## The learning cost of decreasing-gain tuning: a wrong count and its repair

### Model

The deposition time $x_n$ of a new plasma-enhanced chemical vapour deposition (PECVD) film is tuned from run to run. The thickness deviation from target in run $n$ is

$$e_n=m_n+w_n,\qquad m_n=d+bx_n .$$

Here $d$ is a constant unknown offset and $b>0$ is the deposition rate. The noise terms $w_n$ are independent, with zero mean and variance $s^2$, and the initial recipe error $m_1$ is a fixed number. After each run the controller, which uses a rate estimate $b_0>0$, sets

$$x_{n+1}=x_n-\frac{e_n}{n\,b_0}.$$

With $r=b/b_0$ this gives $m_{n+1}=(1-r/n)\,m_n-(r/n)\,w_n$. Since $m_n$ is built from earlier runs, it is independent of $w_n$. Writing $V_n=\mathrm E[m_n^2]$, we obtain

$$V_{n+1}=\left(1-\frac rn\right)^2V_n+\frac{r^2s^2}{n^2},\tag{1}$$

$$\mathrm E[e_n^2]=V_n+s^2.\tag{2}$$

We seek the learning cost: the expected squared deviation accumulated over $N$ runs *because the correct deposition time $-d/b$ was unknown at the start*. The model process has the assumed values $b=$ 2 nm/s, $b_0=$ 2 nm/s, $s=$ 2 nm and $m_1=$ 4 nm, so that $r=1$.

### A wrong attempt

**The following argument is wrong, and so is its answer.**

Take the learning cost to be the accumulated mean squared deviation from target,

$$C_N=\sum_{n=1}^N\mathrm E[e_n^2].\tag{W1}$$

At $r=1$, equation (1) gives $V_2=s^2$ whatever the value of $m_1$. Induction then gives

$$V_n=\frac{s^2}{n-1},\qquad n\ge2.\tag{W2}$$

Insert this in (2) and sum, with the harmonic number $H_K=\sum_{k=1}^K1/k$:

$$C_N=Ns^2+m_1^2+s^2H_{N-1}\sim Ns^2.\tag{W3}$$

The sign $\sim$ means that the ratio of the two sides tends to 1. The wrong conclusion is that the cost of learning grows linearly with the number of runs and reaches 436.7 nm² after 100 runs.

### The symptom

Apply (W1) to a controller that knows $d$ and $b$, sets $x_n=-d/b$ in the first run and keeps it there. This controller has nothing to learn, so its learning cost must be zero. Yet it has $e_n=w_n$, and (W1) charges it $Ns^2$, which is 400.0 nm² over 100 runs. The whole leading term of (W3) survives when no learning takes place.

### The faulty line

The fault is in (W1). Lines (W2) and (W3) evaluate that sum correctly, but the sum is the total squared deviation.

Equation (2) holds for any rule that chooses $x_n$ from earlier runs. No such rule can bring $\mathrm E[e_n^2]$ below $s^2$, and the informed controller attains this floor. The cost of not knowing the correct deposition time $-d/b$ is therefore the excess over the floor:

$$L_N=\sum_{n=1}^N\left(\mathrm E[e_n^2]-s^2\right)=\sum_{n=1}^NV_n.\tag{3}$$

### The mended derivation

For $r=1$, inserting (W2) in (3) gives

$$L_N=m_1^2+s^2H_{N-1}\sim s^2\ln N.\tag{4}$$

For general $r>1/2$, choose an integer $n_0>r$ and define $P_n=\Gamma(n-r)/\Gamma(n)$ for $n\ge n_0$. Then $P_{n+1}=(1-r/n)P_n$, and dividing (1) by $P_{n+1}^2$ makes it telescope:

$$\frac{V_n}{P_n^2}=\frac{V_{n_0}}{P_{n_0}^2}+r^2s^2\sum_{k=n_0}^{n-1}\frac{1}{k^2P_{k+1}^2}.$$

Stirling's formula gives $P_n\sim n^{-r}$, so the summand is asymptotic to $k^{2r-2}$. For $r>1/2$ the sum diverges as $n^{2r-1}/(2r-1)$ and outgrows the constant first term. Multiplying by $P_n^2\sim n^{-2r}$ yields

$$V_n\sim\frac{r^2}{2r-1}\,\frac{s^2}{n}.$$

Summing over runs gives the result

$$\boxed{L_N\sim s^2\,\frac{r^2}{2r-1}\,\ln N,\qquad r>\tfrac12 .}\tag{5}$$

Because

$$\frac{r^2}{2r-1}=1+\frac{(r-1)^2}{2r-1},$$

the coefficient is least at $r=1$, where (5) agrees with (4). The faulty measure hides this optimum at leading order: $C_N=Ns^2+L_N\sim Ns^2$ for every $r>1/2$.

### Size of the error

The wrong answer exceeds the right one by $Ns^2$. At $r=1$ their ratio is

$$\frac{C_N}{L_N}=1+\frac{N}{m_1^2/s^2+H_{N-1}}\sim\frac{N}{\ln N},$$

which grows without bound. For the model PECVD process, (W3) and (4) give:

| Runs $N$ | Wrong cost $C_N$ (nm²) | Learning cost $L_N$ (nm²) | Error $Ns^2$ (nm²) | $C_N/L_N$ |
|---|---|---|---|---|
| 10 | 67.3 | 27.3 | 40.0 | 2.46 |
| 100 | 436.7 | 36.7 | 400.0 | 11.9 |
| 1000 | 4045.9 | 45.9 | 4000.0 | 88.1 |

Extending the campaign from 100 to 1000 runs adds 9.2 nm² to the learning cost, less than the 16.0 nm² incurred in the first run alone. The wrong count adds 3609.2 nm². Over all 1000 runs, knowing the correct deposition time in advance would remove 1.1 % of the model's expected total squared deviation; the wrong attempt attributes all of that total to learning.

The plot below shows the wrong cost (W3), the learning cost (4) and their difference $Ns^2$ against the number of runs on logarithmic axes, for $r=1$, $s=$ 2 nm and $m_1=$ 4 nm. The wrong cost approaches the line $Ns^2$, the noise floor that even the informed controller incurs. The learning cost grows only logarithmically, from 16.0 nm² in the first run to 45.9 nm² after 1000 runs.

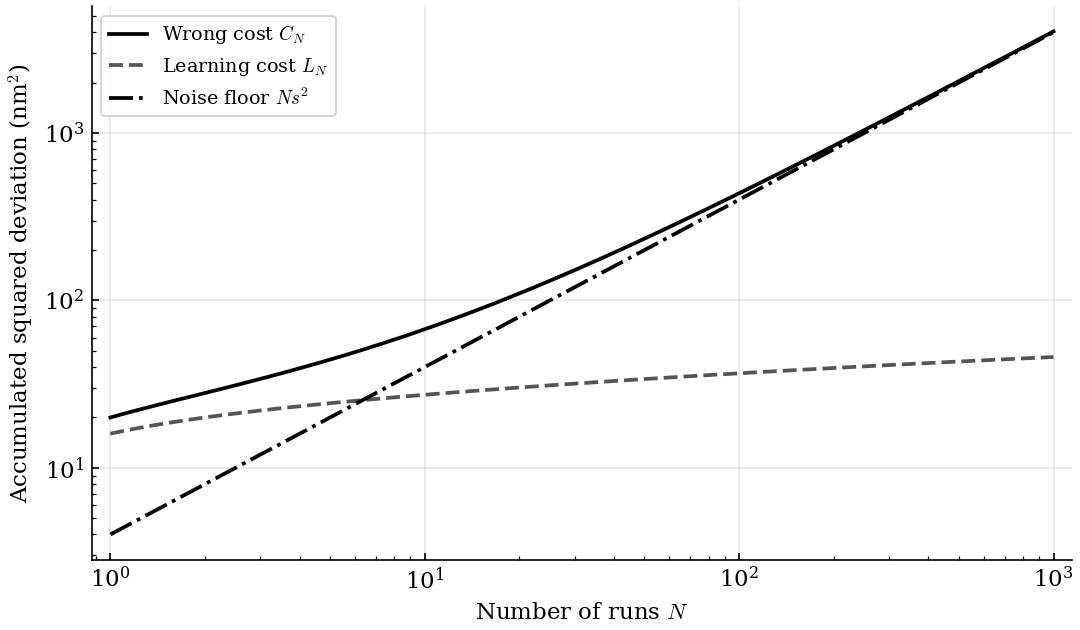

